\section*{A foil in a perpendicular field: what changes, and which way?}

\textbf{Lecturer:} A model tin foil of thickness $d=$ 50 $\mu$m lies in a uniform field $H_0$ perpendicular to its faces. Its normal--superconducting walls cost an energy $\delta\,\mu_0H_c^2/2$ per unit area, with an assumed wall length $\delta=$ 0.2 $\mu$m. Here $H_c$ is the thermodynamic critical field, and we write $h=H_0/H_c$. At the start $h=$ 0.5, and the foil is divided into alternating normal and superconducting laminae of period $D$. Let $H_{cI}$ be the field at which the whole foil turns normal. What happens to $D$ and to $H_{cI}$ under each of these changes, made one at a time?
\begin{enumerate}
\item[(a)] The foil is thinned to a quarter of its thickness.
\item[(b)] The wall length is doubled.
\item[(c)] The applied field is raised to $h=$ 0.75.
\item[(d)] The foil is thinned to a quarter at this higher field.
\item[(e)] $H_c$ is lowered to 0.8 of its value, with $H_0$ and $\delta$ held.
\end{enumerate}
Predict the sign first, then the size.

\textbf{Student:} I can't predict a sign before I know what competes. Why is there a definite period at all?

\textbf{Lecturer:} Two costs pull in opposite directions. Let $\rho_n$ and $\rho_s=1-\rho_n$ be the normal and superconducting fractions. Each period contains two walls, so a unit area of foil contains a wall area $2d/D$. Fine domains therefore cost wall energy. Coarse domains cost field energy outside the foil, because the field leaves the faces in bundles and needs some distance to become uniform again.

\textbf{Student:} How much distance? That sounds like a full magnetostatic problem.

\textbf{Lecturer:} We replace that problem by a premise. The field stays bundled up to a healing length $L$ from each face and is uniform beyond it. The narrower kind of domain should control $L$, so we combine the two widths $D_s=\rho_sD$ and $D_n=\rho_nD$ as
\begin{equation}
L=\left(\frac{1}{D_s}+\frac{1}{D_n}\right)^{-1}=D\rho_s\rho_n .
\end{equation}
The foil is taken as laterally unbounded, so all the applied flux passes through the normal laminae, where the field is $H_0/\rho_n$. Within a healing layer the energy density exceeds that of the uniform field by
\begin{equation}
\frac{\mu_0}{2}\left[\rho_n\left(\frac{H_0}{\rho_n}\right)^2-H_0^2\right]
=\frac{\mu_0H_0^2}{2}\,\frac{\rho_s}{\rho_n}.
\end{equation}
There are two faces. In units of $\mu_0H_c^2/2$, the two costs per unit area of foil add up to
\begin{equation}
E(D)=\frac{2d\delta}{D}+2D\rho_s^2h^2 .
\end{equation}
Setting $dE/dD=0$ gives
\begin{equation}
D=\frac{\sqrt{d\delta}}{h\rho_s},\qquad E_{\min}=4h\rho_s\sqrt{d\delta}.
\label{period}
\end{equation}
The second derivative $4d\delta/D^3$ is positive, so this is a minimum.

\textbf{Student:} You still have $\rho_s$ in the answer. Flux conservation does not fix it, since the field in the normal laminae can adjust.

\textbf{Lecturer:} Right, so the energy must fix it. The flux through the foil is given, and at given flux and temperature the Helmholtz free energy is a minimum. We count it from the normal state without field, drop the constant energy of the uniform outside field, and divide by $\mu_0H_c^2d/2$. With $s=\sqrt{\delta/d}$ this gives
\begin{equation}
f(\rho_n)=-(1-\rho_n)+\frac{h^2}{\rho_n}+4hs(1-\rho_n).
\end{equation}
The terms are the condensation energy, the field energy in the normal laminae, and the minimised cost of the pattern. The condition $f'(\rho_n)=1-h^2/\rho_n^2-4hs=0$ yields
\begin{equation}
\rho_n=\frac{h}{\sqrt{1-4hs}} .
\label{fraction}
\end{equation}
Since $f''=2h^2/\rho_n^3>0$, it is a minimum.

\textbf{Student:} And the foil turns normal when this reaches one? Why not at $H_c$, where the two bulk phases balance?

\textbf{Lecturer:} Start from the normal foil and introduce a small superconducting fraction $\rho_s$. To first order in $\rho_s$ the bulk terms give a gain $(1-h^2)\rho_s$, and the pattern costs $4hs\rho_s$. At $h=1$ the gain vanishes and the cost does not, so the transition must come earlier. Equating the two gives $h^2+4hs-1=0$, whose positive root is
\begin{equation}
\frac{H_{cI}}{H_c}=\sqrt{1+\frac{4\delta}{d}}-2\sqrt{\frac{\delta}{d}} .
\label{critical}
\end{equation}
This is also where Eq.~(\ref{fraction}) gives $\rho_n=1$. Above this field $f'$ is negative for all $\rho_n<1$, and the normal state has the lowest energy. For the starting foil $H_{cI}/H_c=$ 0.881, $\rho_s=$ 0.465 and $D=$ 13.6 $\mu$m.

\subsection*{(a) A thinner foil}

\textbf{Student:} Then thinning lowers $H_{cI}$. The bulk gain per unit area is proportional to $d$, but the pattern cost is proportional to $\sqrt d$, so the cost weighs more in a thin foil.

\textbf{Lecturer:} Good. And the size?

\textbf{Student:} A quarter of the thickness doubles $s$. For small $s$, Eq.~(\ref{critical}) is $1-2s$ to first order, so the shortfall below $H_c$ should double.

\textbf{Lecturer:} It stays below double. The second derivative of $\sqrt{1+4s^2}-2s$ with respect to $s$ is $4/(1+4s^2)^{3/2}$, which is positive. The shortfall $1-H_{cI}/H_c$ is therefore a concave function of $s$ that starts from zero, and doubling $s$ multiplies it by less than two. The calculation gives $H_{cI}/H_c=$ 0.779. The shortfall has grown by a factor of 1.87.

\textbf{Student:} For the period I read $\sqrt{d\delta}$ in Eq.~(\ref{period}) and say it halves.

\textbf{Lecturer:} That holds $\rho_s$ fixed. What does thinning do to $\rho_s$?

\textbf{Student:} It raises $s$, so Eq.~(\ref{fraction}) raises $\rho_n$ and lowers $\rho_s$. And $\rho_s$ stands in the denominator. So the new period must be more than half the old one. But then how do I know it falls at all?

\textbf{Lecturer:} By comparing the two effects. Equation~(\ref{fraction}) gives, at fixed $h$,
\begin{equation}
\frac{\partial\rho_n}{\partial\ln s}=\frac{2hs\,\rho_n}{1-4hs}.
\end{equation}
Since $\ln s=\frac12(\ln\delta-\ln d)$, the logarithm of Eq.~(\ref{period}) gives
\begin{equation}
\frac{\partial\ln D}{\partial\ln d}=\frac{1-q}{2},\quad
\frac{\partial\ln D}{\partial\ln\delta}=\frac{1+q}{2},\quad
q=\frac{2hs\,\rho_n}{\rho_s(1-4hs)} .
\label{slopes}
\end{equation}
The number $q$ measures the response of the fractions. In the starting foil $q=$ 0.0833, and after thinning it is 0.232. Every factor $s$, $\rho_n$, $1/\rho_s$ and $1/(1-4hs)$ grows with $s$, so $q$ stays below one all the way between these thicknesses. The period falls throughout.

\textbf{Student:} So the sign is settled, and the factor lies between one half and one.

\textbf{Lecturer:} The full formula gives $D=$ 7.50 $\mu$m, which is 0.552 of the starting value.

\subsection*{(b) Costlier walls}

\textbf{Student:} $H_{cI}/H_c$ contains $\delta$ and $d$ through their ratio alone. Doubling $\delta$ must then do the same as halving $d$. Does the period also respond in the same way?

\textbf{Lecturer:} The fractions do, because they too depend on $\delta/d$ at fixed $h$. The period is a length. Compare a foil $(d,2\delta)$ with a foil $(d/2,\delta)$. Every length in the first is twice the corresponding length in the second, so its period is twice as large.

\textbf{Student:} Then costlier walls lower $H_{cI}$ but widen the domains. The second sign makes sense: with walls more expensive, the foil uses fewer of them.

\textbf{Lecturer:} What about the size of the widening?

\textbf{Student:} The prefactor gives $\sqrt2$. The superconducting fraction shrinks as before, but now both effects act in the same direction. I predict a factor above $\sqrt2$.

\textbf{Lecturer:} Equation~(\ref{slopes}) agrees, since its exponent for $\delta$ exceeds one half. With the wall length now at 0.400 $\mu$m, the calculation gives $D=$ 20.0 $\mu$m, a factor of 1.47. The critical ratio becomes 0.837. It falls less than in (a), because $s$ has grown by $\sqrt2$ instead of 2.

\subsection*{(c) A stronger field}

\textbf{Student:} $H_{cI}$ does not move, because $H_0$ does not enter Eq.~(\ref{critical}). For the period, a stronger field makes the stray field outside more expensive. I would expect finer domains.

\textbf{Lecturer:} Your argument describes one part of the pattern. Multiply Eq.~(\ref{period}) by $\rho_s$:
\begin{equation}
D_s=\rho_sD=\frac{\sqrt{d\delta}}{h}.
\end{equation}
The superconducting laminae do become narrower, from 6.32 to 4.22 $\mu$m. But the period is $D_s/\rho_s$, and $\rho_s$ falls too.

\textbf{Student:} So it is a race between $D_s$ and $\rho_s$. Which one falls faster?

\textbf{Lecturer:} Differentiate at fixed $s$:
\begin{equation}
\frac{\partial\ln D}{\partial\ln h}=-1+\frac{\rho_n}{\rho_s}\,\frac{1-2hs}{1-4hs}.
\label{fieldslope}
\end{equation}
The last term starts from zero at $h=0$, increases with $h$, and diverges as $h$ approaches $H_{cI}/H_c$. So the period first falls with field, passes one minimum, and then rises. For the starting foil the minimum lies at $h=$ 0.455.

\textbf{Student:} We start at $h=$ 0.5, already beyond the minimum. Raising the field must widen the period.

\textbf{Lecturer:} And by calculation $D$ rises to 25.3 $\mu$m, a factor of 1.86. The superconducting fraction has dropped to 0.167. The normal laminae take up the added width, growing from 7.28 to 21.1 $\mu$m.

\textbf{Student:} What happens at $H_{cI}$ itself? Do the superconducting laminae shrink to nothing?

\textbf{Lecturer:} Not in width. $D_s$ tends to the finite value $\sqrt{d\delta}\,H_c/H_{cI}$, while $D$ diverges. In this model the superconducting laminae vanish by moving infinitely far apart.

\subsection*{(d) Thinning at the stronger field}

\textbf{Student:} Here I can reuse the exponent. At $h=$ 0.75 and the original thickness I find $q=$ 0.585, below one. So thinning still reduces the period. Using $(1-q)/2$ as a constant exponent, I get a factor of 0.750 for a quarter of the thickness.

\textbf{Lecturer:} Your sign holds for a small change. A quarter is not a small change here. Where does thinning lead if you continue?

\textbf{Student:} $H_{cI}$ keeps falling. At some thickness it reaches the applied field, and the foil turns normal.

\textbf{Lecturer:} Find that thickness. At the transition $1-h^2=4hs$, hence
\begin{equation}
d_N=\frac{16h^2\delta}{(1-h^2)^2}.
\end{equation}
For $h=$ 0.75 this is 9.40 $\mu$m. As $d$ approaches $d_N$ from above, $\rho_s$ goes to zero with $D_s$ finite, so the period diverges.

\textbf{Student:} Then the period must turn round on the way. It falls at first, and it must end at infinity.

\textbf{Lecturer:} The turning point is $q=1$. Because $q$ grows steadily with $s$, there is one such point, at $d=$ 30.5 $\mu$m. The target thickness of 12.5 $\mu$m lies between $d_N$ and this turning point, so the sign of the total change needs the full formula. It gives $D=$ 44.0 $\mu$m, against 25.3 $\mu$m before thinning. The period has grown by a factor of 1.74.

\textbf{Student:} So the same thinning refines the pattern at the lower field and coarsens it at the higher one. What is the physical reason?

\textbf{Lecturer:} Thinning narrows each superconducting lamina by half in both cases, since $D_s\propto\sqrt d$ at fixed $h$. It also removes some of the laminae's share of the foil. At the higher field little superconducting fraction was left. Thinning takes it from 0.167 to 0.0479, a reduction by more than half, and this outweighs the narrowing.

The curves of $D$ against $h$ for the two thicknesses, 50 and 12.5 $\mu$m, cross between the marked fields $h=$ 0.5 and $h=$ 0.75. With the wall length held at $\delta=$ 0.2 $\mu$m, the thinner foil has the shorter period to the left of the crossing and the longer one to the right.

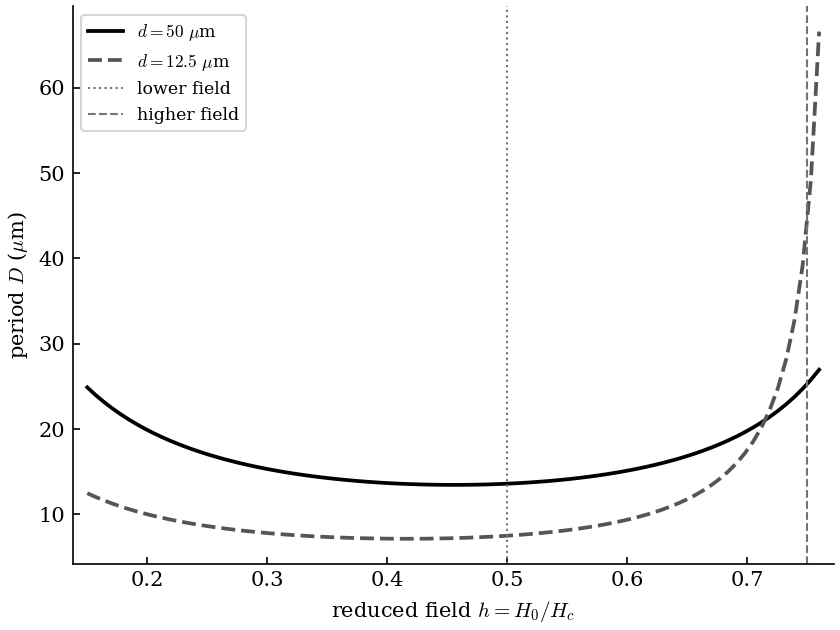

\subsection*{(e) A lower thermodynamic critical field}

\textbf{Student:} With $\delta$ and $d$ held, the ratio in Eq.~(\ref{critical}) is unchanged. So $H_{cI}$ falls to 0.8 of its old value, just as $H_c$ does. But nobody has touched the applied field, so why should the period change?

\textbf{Lecturer:} Because the pattern depends on $H_0/H_c$. Lowering $H_c$ reduces both the condensation energy and the wall energy, while the field energy at a given pattern stays the same. What is the new $h$?

\textbf{Student:} It is 0.625. That is a move to higher $h$ at fixed $s$, as in (c), and we are beyond the minimum. The period must grow, by less than in (c) because the step is smaller.

\textbf{Lecturer:} The calculation gives $D=$ 15.9 $\mu$m, a factor of 1.17. The foil remains in the intermediate state, since the new $h$ is below 0.881.

\textbf{Student:} Then I can collect the cases, with each $H_{cI}$ divided by the $H_c$ of its own case.

\begin{center}
\begin{tabular}{lcccc}
Case & $h$ & $H_{cI}/H_c$ & $\rho_s$ & $D$ ($\mu$m)\\
\hline
Start & 0.5 & 0.881 & 0.465 & 13.6\\
(a) & 0.5 & 0.779 & 0.421 & 7.50\\
(b) & 0.5 & 0.837 & 0.448 & 20.0\\
(c) & 0.75 & 0.881 & 0.167 & 25.3\\
(d) & 0.75 & 0.779 & 0.0479 & 44.0\\
(e) & 0.625 & 0.881 & 0.319 & 15.9
\end{tabular}
\end{center}

\textbf{Lecturer:} Case (d) is to be compared with (c), and the others with the start. The values belong to the model foil with its assumed wall length, laminar domains and the healing length $D\rho_s\rho_n$. Within these premises, a smaller $d$ or a larger $\delta$ lowers $H_{cI}/H_c$, whereas the sign of the period's response to thickness or field depends on how much superconducting fraction is left.